# Langevin rate coefficient for polarisation capture

An ion induces a dipole in a neutral molecule and is then attracted by that dipole. I want the rate coefficient for the encounters in which this attraction pulls the two partners together. I first derive the potential, then sort the trajectories by impact parameter, and finally convert the cross section into a rate.

## Premises and conventions

I use SI units, with $e$ the elementary charge, $\varepsilon_0$ the vacuum permittivity and $k_B$ the Boltzmann constant.

1. The ion is a non-polarisable point charge $+e$ of mass $m_i$.
2. The neutral is a point particle of mass $m_n$ with no charge and no permanent multipole moments. In a field $\boldsymbol{\mathcal E}$ it acquires the dipole moment $\mathbf p=4\pi\varepsilon_0 a\,\boldsymbol{\mathcal E}$, which follows the field linearly, isotropically and without delay. This defines the polarisability volume $a$.
3. The motion is classical and non-relativistic, and the interaction is electrostatic. No external field acts during an encounter, and no energy passes into rotation or vibration of the partners during the approach.
4. The gas is dilute and uniform. Encounters are binary, and the positions and velocities of the partners are uncorrelated before they meet.
5. A pair counts as captured if its separation reaches zero. The rate coefficient counts these events, whatever the pair does afterwards.

## The interaction potential

At a distance $r$ from the ion the field points radially outward. Its magnitude and, by premise 2, that of the induced dipole are

$$
\mathcal E=\frac{e}{4\pi\varepsilon_0r^2},\qquad p=4\pi\varepsilon_0a\,\mathcal E=\frac{ae}{r^2}.
$$

The force on a point dipole is $(\mathbf p\cdot\nabla)\boldsymbol{\mathcal E}$. Since the dipole lies along the radius, this force is radial, with component

$$
F_r=p\,\frac{d\mathcal E}{dr}=\frac{ae}{r^2}\left(-\frac{2e}{4\pi\varepsilon_0r^3}\right)=-\frac{ae^2}{2\pi\varepsilon_0r^5}.
$$

The negative sign means attraction, and the ion feels the opposite force. I choose the potential energy to vanish at infinite separation and integrate $F_r=-dU/dr$:

$$
U(r)=\int_r^\infty F_r(r')\,dr'=-\frac{C}{r^4},\qquad C=\frac{ae^2}{8\pi\varepsilon_0}. \tag{1}
$$

This equals $-p\mathcal E/2$. The factor of one half arises because the dipole grows with the field during the approach.

## Reduction to radial motion

With no external force the centre of mass moves uniformly. The relative coordinate then moves in the potential (1) like a single particle of reduced mass

$$
\mu=\frac{m_im_n}{m_i+m_n}.
$$

I specify an encounter by the relative speed $v$ at infinite separation and the impact parameter $b$, the distance at which the partners would pass without any force. By collision energy I mean the energy in the centre-of-mass frame, $E=\mu v^2/2$, which I take to be positive.

The force is central, so the angular momentum is conserved and the orbit lies in a plane. In polar coordinates $(r,\theta)$ in that plane, the conservation laws read

$$
\mu r^2\dot\theta=\mu vb,\qquad E=\frac{\mu}{2}\left(\dot r^2+r^2\dot\theta^2\right)-\frac{C}{r^4}.
$$

The first gives $\dot\theta=vb/r^2$. Putting this into the second leaves a one-dimensional problem:

$$
E=\frac{\mu}{2}\dot r^2+U_{\rm eff}(r),\qquad U_{\rm eff}(r)=\frac{Eb^2}{r^2}-\frac{C}{r^4}. \tag{2}
$$

## The centrifugal barrier

For $b=0$ there is no repulsive term and the partners fall together. For $b>0$ I look at the slope

$$
\frac{dU_{\rm eff}}{dr}=-\frac{2Eb^2}{r^3}+\frac{4C}{r^5}.
$$

It is positive at small $r$, negative at large $r$ and has a single zero $r_m$, which is therefore a maximum. Its position and height are

$$
r_m^2=\frac{2C}{Eb^2},\qquad U_{\rm eff}(r_m)=\frac{E^2b^4}{2C}-\frac{E^2b^4}{4C}=\frac{E^2b^4}{4C}.
$$

The barrier rises with $b$. Setting its height equal to $E$ defines a critical impact parameter $b_c$, and I call the corresponding barrier position $r_c$:

$$
b_c=\left(\frac{4C}{E}\right)^{1/4},\qquad r_c=\left(\frac{C}{E}\right)^{1/4}=\frac{b_c}{\sqrt2}. \tag{3}
$$

## Which trajectories are captured

I still have to show that passing the barrier leads to $r=0$ in a finite time, and that the other trajectories do not get there. I divide (2) by $E$, use $C/E=b_c^4/4$ and complete the square:

$$
\frac{\dot r^2}{v^2}=1-\frac{b^2}{r^2}+\frac{b_c^4}{4r^4}
=\left(\frac{b_c^2}{2r^2}-\frac{b^2}{b_c^2}\right)^2+1-\frac{b^4}{b_c^4}. \tag{4}
$$

**Case $b<b_c$.** The square is non-negative, so $|\dot r|\ge v\sqrt{1-b^4/b_c^4}>0$ at every separation. The inward motion cannot reverse, and its speed has a positive lower bound. From any finite separation the pair reaches $r=0$ in a finite time and is captured.

**Case $b>b_c$.** Setting $\dot r=0$ in (4) gives $r^4-b^2r^2+b_c^4/4=0$, a quadratic in $r^2$ with two positive roots. Coming from infinity, the pair first meets the larger one,

$$
r_0^2=\frac12\left(b^2+\sqrt{b^4-b_c^4}\right)>r_c^2.
$$

This is a simple root, hence a turning point. The partners separate again without being captured.

**Case $b=b_c$.** On the incoming branch (4) becomes $\dot r=-v\,(1-r_c^2/r^2)$, which integrates to

$$
t=\text{const}-\frac1v\left[r+\frac{r_c}{2}\ln\frac{r-r_c}{r+r_c}\right].
$$

The time diverges as $r\to r_c$, so the orbit winds onto a circle of radius $r_c$. This single value of $b$ contributes no area to the cross section.

The captured trajectories thus fill a disc of radius $b_c$ in the plane normal to the incoming velocity. With (3) and $E=\mu v^2/2$, the capture cross section is

$$
\sigma_L=\pi b_c^2=2\pi\sqrt{\frac{C}{E}}=\frac{2\pi}{v}\sqrt{\frac{2C}{\mu}}. \tag{5}
$$

## From cross section to rate coefficient

Let $n_i$ and $n_n$ be the number densities of ions and neutrals, and let $f_i$ and $f_n$ be their velocity distributions, each normalised to one. An ion moving at speed $v$ relative to a group of neutrals sweeps out the capture volume $\sigma_Lv$ per unit time. By premise 4 the number of captures per unit volume and time is $Kn_in_n$, with

$$
K=\iint f_i(\mathbf v_i)\,f_n(\mathbf v_n)\,\sigma_L(v)\,v\;d^3v_i\,d^3v_n,\qquad v=|\mathbf v_i-\mathbf v_n|.
$$

According to (5), the product $\sigma_Lv=2\pi\sqrt{2C/\mu}$ does not depend on $v$. It comes out of the integral, and the normalised distributions integrate to one. Inserting $C$ from (1), I obtain the Langevin rate coefficient

$$
\boxed{K_L=2\pi\sqrt{\frac{ae^2}{4\pi\varepsilon_0\mu}}=\sqrt{\frac{\pi ae^2}{\varepsilon_0\mu}}} \tag{6}
$$

Under premises 1 to 5 it is independent of the collision energy: a faster pair has a smaller cross section, in inverse proportion to its speed. I made no assumption about the shapes of $f_i$ and $f_n$, so (6) also holds for drifting ions and for unequal ion and neutral temperatures.

Each ion therefore has the same capture frequency $\nu=n_nK_L$, whatever its velocity. At constant $n_n$ the probability that it remains uncaptured obeys $dP/dt=-\nu P$. Hence $P=e^{-\nu t}$, and the mean time to capture is $1/\nu$.

## Partners of finite size

To see how the energy independence depends on premise 5, I now count a capture when the separation reaches a contact distance $D>0$, and keep the potential (1) for $r\ge D$. Equation (4) can be rewritten as

$$
\frac{\dot r^2}{v^2}=\frac{g(r)-b^2}{r^2},\qquad g(r)=r^2+\frac{r_c^4}{r^2}=b_c^2+\left(r-\frac{r_c^2}{r}\right)^2.
$$

The pair reaches $D$ if $b^2$ lies below the minimum of $g$ on $r\ge D$, and it turns back earlier if $b^2$ lies above. The cross section is thus $\pi$ times that minimum. The function $g$ falls to $b_c^2$ at $r=r_c$ and rises beyond it.

If $D\le r_c$, the minimum is still $b_c^2$ and (5) is unchanged. By (3) this condition is

$$
E\le E_D=\frac{C}{D^4}. \tag{7}
$$

For $E>E_D$ the minimum lies at $r=D$, so $\sigma=\pi D^2(1+E_D/E)$. Dividing by $\sigma_L=2\pi D^2\sqrt{E_D/E}$ gives

$$
\frac{\sigma v}{K_L}=\frac12\left(\sqrt{\frac{E}{E_D}}+\sqrt{\frac{E_D}{E}}\right),\qquad E>E_D. \tag{8}
$$

For a thermal average I take both species to be Maxwellian at one temperature $T$, without drift. The relative velocity is then Maxwellian with mass $\mu$, and $x=E/k_BT$ has the probability density $2\sqrt{x/\pi}\,e^{-x}$. With $x_D=E_D/k_BT$, splitting the average at $x_D$ gives

$$
\frac{K}{K_L}=\frac{2}{\sqrt\pi}\int_0^{x_D}\sqrt x\,e^{-x}\,dx+\frac{1}{\sqrt{\pi x_D}}\int_{x_D}^\infty(x+x_D)\,e^{-x}\,dx.
$$

Integration by parts turns the first term into $\operatorname{erf}\sqrt{x_D}-2\sqrt{x_D/\pi}\,e^{-x_D}$ and the second into $(2x_D+1)\,e^{-x_D}/\sqrt{\pi x_D}$. Their sum is

$$
\frac{K}{K_L}=\operatorname{erf}\sqrt{x_D}+\frac{e^{-x_D}}{\sqrt{\pi x_D}}, \tag{9}
$$

which tends to one for $x_D\to\infty$ and so recovers (6).

## Numerical illustration: CF₃⁺ in CF₄

I model the pair by premises 1 to 4, with given masses of 69 amu for CF₃⁺ and 88 amu for CF₄. For the neutral I assume a polarisability volume of 4 Å³, and for the pair I assume a contact distance of 4 Å. Both are round model parameters, so the results below belong to the model.

The reduced mass is 38.7 amu, and (1) gives $C$ = 28.8 eV Å⁴. From (6),

$K_L$ = 7.53 × 10⁻¹⁶ m³/s = 7.53 × 10⁻¹⁰ cm³/s.

By (7), this value applies up to a collision energy of $E_D$ = 0.112 eV. At three energies below that limit, (3) and (5) give:

| $E$ (eV) | $v$ (m/s) | $b_c$ (Å) | $\sigma_L$ (Å²) | $\sigma_Lv$ (m³/s) |
|---|---|---|---|---|
| 0.01 | 223 | 10.4 | 337 | 7.53 × 10⁻¹⁶ |
| 0.03 | 387 | 7.87 | 195 | 7.53 × 10⁻¹⁶ |
| 0.1 | 706 | 5.83 | 107 | 7.53 × 10⁻¹⁶ |

At 1 eV, above the limit, (8) makes $\sigma v$ larger than $K_L$ by a factor of 1.66.

The ratio $\sigma v/K_L$ is plotted against the collision energy for the model pair, with $a$ = 4 Å³ and $D$ = 4 Å. Up to $E_D$ = 0.112 eV it equals one, as for point partners. Beyond that energy it rises smoothly according to (8) and approaches from above the curve for hard spheres without attraction, whose cross section is $\pi D^2$.

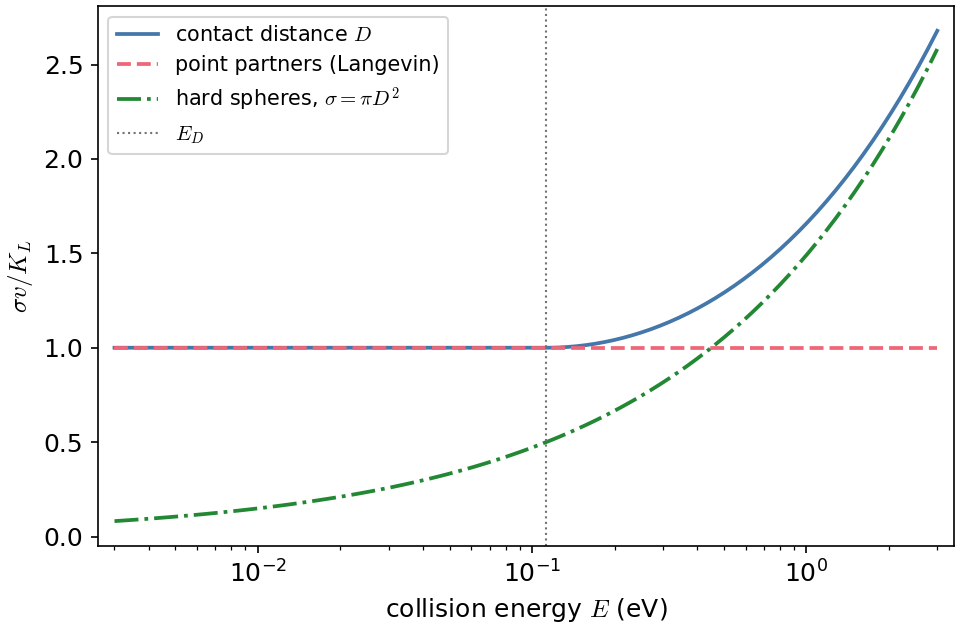

Finally I take ions and neutrals at $T$ = 300 K and a neutral pressure $p_n$ of 2 Pa. Then $x_D$ = 4.35, and by (9) the thermal rate coefficient exceeds $K_L$ by the fraction 3.1 × 10⁻⁴, less than one part in a thousand. The ideal gas law gives $n_n=p_n/k_BT$ = 4.83 × 10²⁰ m⁻³. With (6), a model CF₃⁺ ion is captured at the frequency $\nu$ = 3.64 × 10⁵ s⁻¹, after a mean time of 2.75 × 10⁻⁶ s.